# Two-dimensional Coulomb levels by the Levi-Civita map

An electron and a hole whose relative motion lies in a plane, bound by the attraction $-k/r$, have the levels

$$E_n=-\frac{\mathrm{Ry}^*}{(n+\tfrac12)^2},\qquad n=0,1,2,\dots,\qquad \text{degeneracy } 2n+1 .$$

Here $\mathrm{Ry}^*=mk^2/2\hbar^2$ and $m$ is the in-plane reduced mass. Route A obtains the levels from a path integral, by turning the Coulomb problem into an oscillator. Route B obtains them from the radial Schrödinger equation.

## The model

Take a model layered semiconductor with these premises:

- The electron and hole bands are parabolic and isotropic in the layer plane. Spin and electron–hole exchange are left out.
- The pair's centre of mass is at rest. Energies are counted from the edge of the unbound pair continuum, so bound states have $E<0$.
- The crystal is a uniform dielectric with relative permittivity $\epsilon_p$ in the plane and $\epsilon_z$ along the layer normal.
- In the strongly anisotropic limit the reduced mass along the normal is infinite. The kinetic energy along $z$ then drops out, the relative coordinate $z$ is conserved, and we take $z=0$.

The potential $\phi$ of the hole obeys

$$\epsilon_0\left[\epsilon_p(\partial_x^2+\partial_y^2)+\epsilon_z\partial_z^2\right]\phi=-e\,\delta^3(\mathbf r).$$

Dividing $x,y$ by $\sqrt{\epsilon_p}$ and $z$ by $\sqrt{\epsilon_z}$ turns this into the ordinary Poisson equation with source strength $e/(\epsilon_0\epsilon_p\sqrt{\epsilon_z})$. Its solution, in the original coordinates, is

$$\phi=\frac{e}{4\pi\epsilon_0\sqrt{\epsilon_p\epsilon_z(x^2+y^2)+\epsilon_p^2z^2}} .$$

At $z=0$ the electron's potential energy $-e\phi$ is therefore $-k/r$, and

$$H=-\frac{\hbar^2}{2m}\nabla^2-\frac{k}{r},\qquad k=\frac{e^2}{4\pi\epsilon},\qquad \epsilon=\epsilon_0\sqrt{\epsilon_p\epsilon_z},\qquad r=\sqrt{x^2+y^2}.$$

The natural length is $a=\hbar^2/(mk)$, so that $\mathrm{Ry}^*=\hbar^2/(2ma^2)=k/(2a)$.

## Route A: path integral and Levi-Civita map

### A1. Use a pseudo-time

Bound levels are poles of the fixed-energy amplitude

$$G(\mathbf x,\mathbf x';E)=\langle\mathbf x|(H-E)^{-1}|\mathbf x'\rangle .$$

Start with $E$ far enough below zero for the integral below to converge; step A5 gives the condition. From $(H-E)^{-1}=[r(H-E)]^{-1}r$ follows

$$(H-E)^{-1}=\frac1\hbar\int_0^\infty d\sigma\; e^{-\sigma r(H-E)/\hbar}\,r .$$

The variable $\sigma$ is an imaginary pseudo-time. A step $d\sigma$ at radius $r$ corresponds to an imaginary physical time $d\tau=r\,d\sigma$. With $t=-i\tau$ and $s=-i\sigma$ this reads $dt=r\,ds$.

Now cut $\sigma$ into slices of length $\varepsilon$. With $r$ taken at the end point $\mathbf x$ of the slice, one slice has the kernel

$$K_\varepsilon(\mathbf x,\mathbf x')=\frac{m}{2\pi\hbar\varepsilon r}\exp\left[-\frac{m|\mathbf x-\mathbf x'|^2}{2\hbar\varepsilon r}+\frac{\varepsilon}{\hbar}(k+Er)\right].$$

To check it, let it act on a smooth function $f$. The Gaussian has variance $\hbar\varepsilon r/m$ per component, so the result is

$$f+\frac{\varepsilon}{\hbar}\left[\frac{\hbar^2r}{2m}\nabla^2+k+Er\right]f=f-\frac{\varepsilon}{\hbar}\,r(H-E)f$$

to first order in $\varepsilon$, as required. The factor $r$ has turned the singular potential into the constant $k$.

### A2. Change coordinates

Set $x+iy=\zeta^2$ with $\zeta=u_1+iu_2$. Then $r=|\zeta|^2=u^2$ and $d^2x=4u^2\,d^2u$. Let $\Delta=\zeta-\zeta'$ be the step in the new plane. Since $\zeta^2-\zeta'^2=\Delta(2\zeta-\Delta)$,

$$\frac{|\mathbf x-\mathbf x'|^2}{r}=4|\Delta|^2\left|1-\frac{\Delta}{2\zeta}\right|^2,\qquad d^2x'=4r\left|1-\frac{\Delta}{\zeta}\right|^2d^2u' .$$

The leading kinetic exponent is $-4m|\Delta|^2/(2\hbar\varepsilon)$, which belongs to a free particle of mass $M=4m$. With $\alpha=M/(2\hbar\varepsilon)$, the kinetic part of the slice, measure included, is

$$\frac{\alpha}{\pi}e^{-\alpha|\Delta|^2}\,C\,d^2u',\qquad C=\left|1-\frac{\Delta}{\zeta}\right|^2\exp\left[\alpha|\Delta|^2\left(\mathrm{Re}\frac{\Delta}{\zeta}-\frac{|\Delta|^2}{4|\zeta|^2}\right)\right].$$

### A3. Show that no correction potential appears

The factor $C$ could leave an extra potential or a drift, because steps have size $|\Delta|\sim\sqrt\varepsilon$ and terms of order $|\Delta|^2$ count. Fix $\zeta\neq0$ and write $\Delta/\zeta=q\,e^{i\theta}$ and $\beta=\alpha r$. Then $\beta q^2=\alpha|\Delta|^2$, and $C=1+C_1+C_2+\dots$ with

$$C_1=-2q\cos\theta+\beta q^3\cos\theta,$$

$$C_2=q^2-\tfrac14\beta q^4-2\beta q^4\cos^2\theta+\tfrac12\beta^2q^6\cos^2\theta .$$

$C_1$ is of order $\sqrt\varepsilon$ and $C_2$ of order $\varepsilon$. Average with the Gaussian weight $(\beta/\pi)e^{-\beta q^2}q\,dq\,d\theta$, for which

$$\langle q^2\rangle=\frac1\beta,\qquad \langle q^4\rangle=\frac2{\beta^2},\qquad \langle q^6\rangle=\frac6{\beta^3},\qquad \langle\cos^2\theta\rangle=\frac12 .$$

**Potential.** $\langle C_1\rangle=0$ by the angular integral, and

$$\langle C_2\rangle=\frac1\beta\left(1-\frac12-2+\frac32\right)=0 .$$

**Drift.** The mean step along $\zeta$ is proportional to

$$\langle q\cos\theta\,C_1\rangle=-\frac1\beta+\frac1\beta=0 ,$$

and the mean step across $\zeta$ vanishes because $C_1$ is even in $\theta$.

The second moments of $\Delta$ keep their Gaussian values at order $\varepsilon$. The slice therefore acts as that of a free particle of mass $4m$, with neither drift nor correction potential.

### A4. Identify the oscillator

The remaining terms of the slice are $\varepsilon(k+Eu^2)/\hbar$. On functions of $\mathbf x$ written in terms of $u$, we thus have

$$r(H-E)=h-k,\qquad h=-\frac{\hbar^2}{2M}\nabla_u^2+\frac12M\omega^2u^2 .$$

Matching $\frac12M\omega^2=2m\omega^2$ to $-E$ gives

$$M=4m,\qquad \omega=\sqrt{-\frac{E}{2m}} .$$

Because $\sigma$ is a time divided by a length, $\omega$ has the unit of a velocity and $\hbar\omega$ that of energy times length, like $k$.

The path integral of this oscillator is the Mehler kernel. With $\lambda=\omega\sigma$,

$$Q_\sigma(\mathbf u,\mathbf u')=\frac{M\omega}{2\pi\hbar\sinh\lambda}\exp\left\{-\frac{M\omega}{2\hbar\sinh\lambda}\left[(u^2+u'^2)\cosh\lambda-2\mathbf u\cdot\mathbf u'\right]\right\}.$$

The points $\mathbf u$ and $-\mathbf u$ describe the same $\mathbf x$. A function of $\mathbf x$ is therefore an even function of $\mathbf u$, and paths ending at either image must be added. One half of the $u$-plane covers the $x$-plane once, so

$$\langle\mathbf x|e^{-\sigma r(H-E)/\hbar}|\mathbf x'\rangle=\frac{e^{k\sigma/\hbar}}{4r'}\left[Q_\sigma(\mathbf u,\mathbf u')+Q_\sigma(\mathbf u,-\mathbf u')\right].$$

The factor $r$ in the pseudo-time formula, acting at $\mathbf x'$, cancels $r'$:

$$G(\mathbf x,\mathbf x';E)=\frac1{4\hbar}\int_0^\infty d\sigma\,e^{k\sigma/\hbar}\left[Q_\sigma(\mathbf u,\mathbf u')+Q_\sigma(\mathbf u,-\mathbf u')\right].$$

### A5. Read off the levels

The trace of the even part of $Q_\sigma$ follows from two Gaussian integrals:

$$\frac12\int d^2u\,[Q_\sigma(\mathbf u,\mathbf u)+Q_\sigma(\mathbf u,-\mathbf u)]=\frac18\left[\frac1{\sinh^2(\lambda/2)}+\frac1{\cosh^2(\lambda/2)}\right]=\frac{\cosh\lambda}{2\sinh^2\lambda}.$$

Its expansion in powers of $e^{-\lambda}$ is

$$\frac{\cosh\lambda}{2\sinh^2\lambda}=\sum_{n=0}^\infty(2n+1)\,e^{-(2n+1)\lambda}.$$

The even oscillator states thus have the eigenvalues $\hbar\omega(2n+1)$, each with multiplicity $2n+1$. In the usual count $\hbar\omega(N+1)$ these are the states with even $N=2n$.

Let $P_n(\mathbf u,\mathbf u')$ be the kernel of the projector on the $n$th even eigenspace. For $\hbar\omega>k$ the $\sigma$-integral converges and gives

$$G(\mathbf x,\mathbf x';E)=\frac12\sum_{n=0}^\infty\frac{P_n(\mathbf u,\mathbf u')}{\hbar\omega(2n+1)-k}.$$

Continue this in $E$ up towards zero. Poles lie where $\hbar\omega(2n+1)=k$, and squaring gives

$$-\frac{\hbar^2E}{2m}(2n+1)^2=k^2\quad\Longrightarrow\quad E_n=-\frac{2mk^2}{\hbar^2(2n+1)^2}=-\frac{\mathrm{Ry}^*}{(n+\frac12)^2}.$$

The residue at the $n$th pole has rank $2n+1$, which is the degeneracy.

The even oscillator eigenvalues $\hbar\omega(2n+1)$ are compared with the constant $k$ as $|E|$ varies, for $n=0$ to 3; in the units $k$ and $\mathrm{Ry}^*$ no material parameter remains. Each eigenvalue equals $k$ at just one energy, the Coulomb level $E_n$. The crossings move from $|E|=4\,\mathrm{Ry}^*$ for $n=0$ to 0.444 $\mathrm{Ry}^*$ for $n=1$ and 0.0816 $\mathrm{Ry}^*$ for $n=3$.

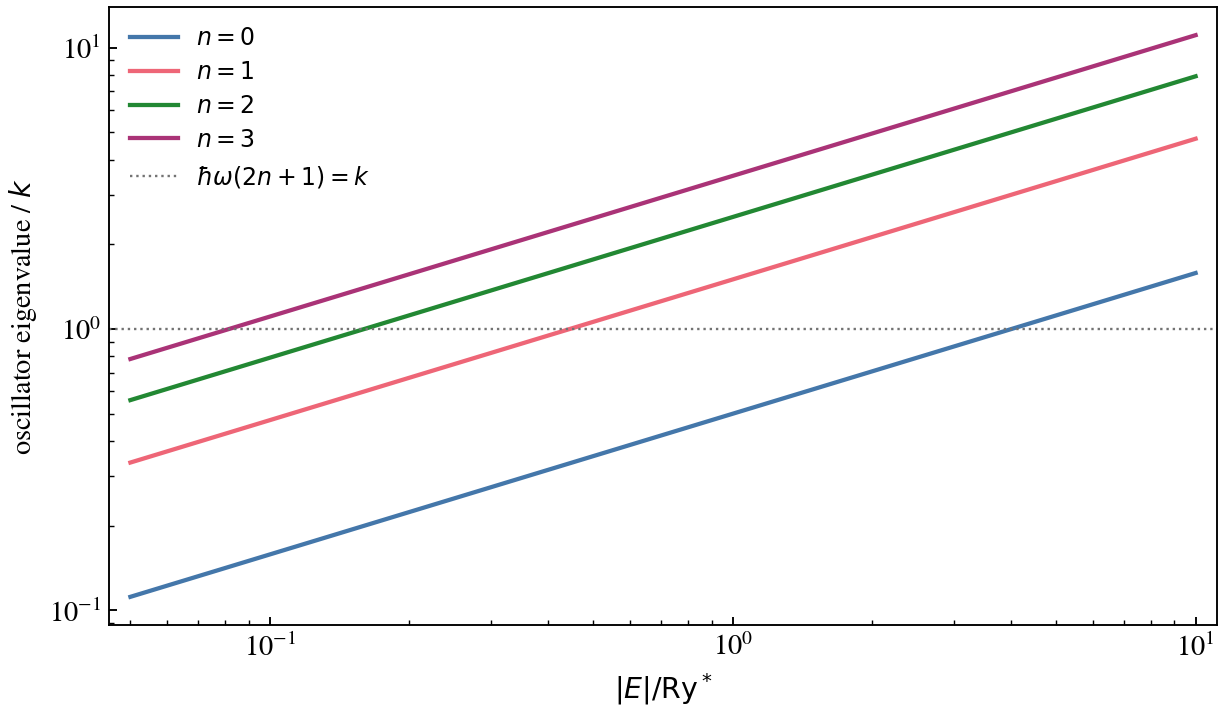

### A6. Check the prefactor

Near $E_0=-4\,\mathrm{Ry}^*$ the denominator is $\hbar\omega-k\approx k(E_0-E)/(2|E_0|)$. A normalised state contributes $\psi_0(\mathbf x)\psi_0^*(\mathbf x')/(E_0-E)$ to $G$. At the pole $M\omega/\hbar=4/a$ and $|E_0|/k=2/a$, so

$$|\psi_0(\mathbf x)|^2=\frac{|E_0|}{k}P_0(\mathbf u,\mathbf u)=\frac{2}{a}\cdot\frac{4}{\pi a}\,e^{-4r/a}=\frac{8}{\pi a^2}e^{-4r/a}.$$

Its integral over the $x$-plane is 1. This confirms the factor $1/4$ from the Jacobian and the sum over both images.

## Route B: radial equation and power series

This route stays in the $x$-plane and in ordinary quantum mechanics.

### B1. Separate the angle

Write $\psi=R(r)e^{il\varphi}$. The wave function is single-valued, so $l$ is an integer. With $E=-\hbar^2\kappa^2/2m$ and $\kappa>0$, the Schrödinger equation becomes

$$R''+\frac{R'}{r}-\frac{l^2}{r^2}R+\frac{2}{ar}R=\kappa^2R .$$

Near the origin the solutions behave as $r^{|l|}$ or $r^{-|l|}$; for $l=0$ they behave as a constant or $\ln r$. Finiteness at the origin selects the first of each pair.

### B2. Derive the recurrence

Insert $R=r^{|l|}e^{-\kappa r}v(r)$. The terms in $1/r^2$ cancel, and

$$r\,v''+(2|l|+1-2\kappa r)\,v'+\left[\frac2a-\kappa(2|l|+1)\right]v=0 .$$

With $v=\sum_jc_jr^j$, the coefficient of $r^j$ gives

$$(j+1)(j+2|l|+1)\,c_{j+1}=\left[\kappa(2j+2|l|+1)-\frac2a\right]c_j .$$

### B3. Require normalisable states

Suppose the series does not end. Then $(j+1)c_{j+1}/c_j\to2\kappa$ for large $j$, and the late coefficients share one sign. For any small $\delta>0$, $v$ then grows at least as fast as $e^{(2\kappa-\delta)r}$, up to a constant factor and a polynomial. So $R$ grows at least like $r^{|l|}e^{(\kappa-\delta)r}$ and cannot be normalised.

The series must therefore end at some $j=n_r$, with $n_r=0,1,2,\dots$. The bracket vanishes there:

$$\kappa a\left(n_r+|l|+\tfrac12\right)=1 .$$

Conversely, a terminating series gives a polynomial times $e^{-\kappa r}$, which is normalisable. With $n=n_r+|l|$,

$$E_n=-\frac{\hbar^2\kappa^2}{2m}=-\frac{\mathrm{Ry}^*}{(n+\frac12)^2}.$$

### B4. Count the states

For given $n$, each integer $l$ from $-n$ to $n$ fixes one value $n_r=n-|l|\geq0$ and one radial function. That makes $2n+1$ states, in agreement with route A.

The two labels also match. A turn by $\varphi$ in the $x$-plane is a turn by $\varphi/2$ in the $u$-plane, so angular number $l$ becomes $2l$. The oscillator number is $N=2n_r+2|l|=2n$.

## A worked model exciton

Assume an in-plane reduced mass of 0.2 electron masses and relative permittivities $\epsilon_p=$ 10 and $\epsilon_z=$ 6. These assumed parameters define a model crystal, and the results below belong to that model.

1. The effective relative permittivity $\sqrt{\epsilon_p\epsilon_z}$ is 7.75.
2. The length $a$ is 2.05 nm.
3. The energy $\mathrm{Ry}^*$ is 45.4 meV.

| $n$ | Oscillator number $N$ | Degeneracy | $E_n$ (meV) |
|---|---|---|---|
| 0 | 0 | 1 | −181 |
| 1 | 2 | 3 | −20.2 |
| 2 | 4 | 5 | −7.26 |
| 3 | 6 | 7 | −3.70 |

Separating the pair from its lowest state takes $4\,\mathrm{Ry}^*$, or 181 meV. Since $\mathrm{Ry}^*\propto m/(\epsilon_p\epsilon_z)$, doubling either permittivity halves every binding energy.

The ratio of successive spacings contains no material parameter:

$$\frac{E_1-E_0}{E_2-E_1}=\frac{4-\frac49}{\frac49-\frac4{25}}=\frac{25}{2}.$$

A set of measured levels with a different ratio cannot be the first three levels of this model, whatever mass and permittivities are chosen.

## What each route assumes

**Both routes** assume the Hamiltonian of the model section: planar relative motion, one isotropic reduced mass, a uniform dielectric and the potential $-k/r$ down to $r=0$. Both describe bound states, $E<0$.

**Route A** further assumes:

- The sliced product converges to the exponential of its generator, with $r$ placed at the end point of each slice.
- The moment expansion is made at fixed $\zeta\neq0$ as $\varepsilon\to0$. At $\zeta=0$ the functions are taken to be regular in the $u$-plane, which excludes the logarithmic solution.
- Wave functions are single-valued in $\mathbf x$, hence even in $\mathbf u$. This premise removes odd $N$.
- The amplitude, computed for $\hbar\omega>k$, is continued analytically in $E$ to its poles.

**Route B** further assumes:

- The wave function separates into radial and angular factors, which the rotational symmetry of $H$ permits.
- Wave functions are single-valued, so $l$ is an integer.
- Wave functions are finite at the origin and normalisable over the plane.

Route B uses neither pseudo-time, nor the coordinate map, nor the oscillator spectrum. Its agreement with route A therefore tests the mass $4m$, the absence of a correction potential and the selection of even $N$.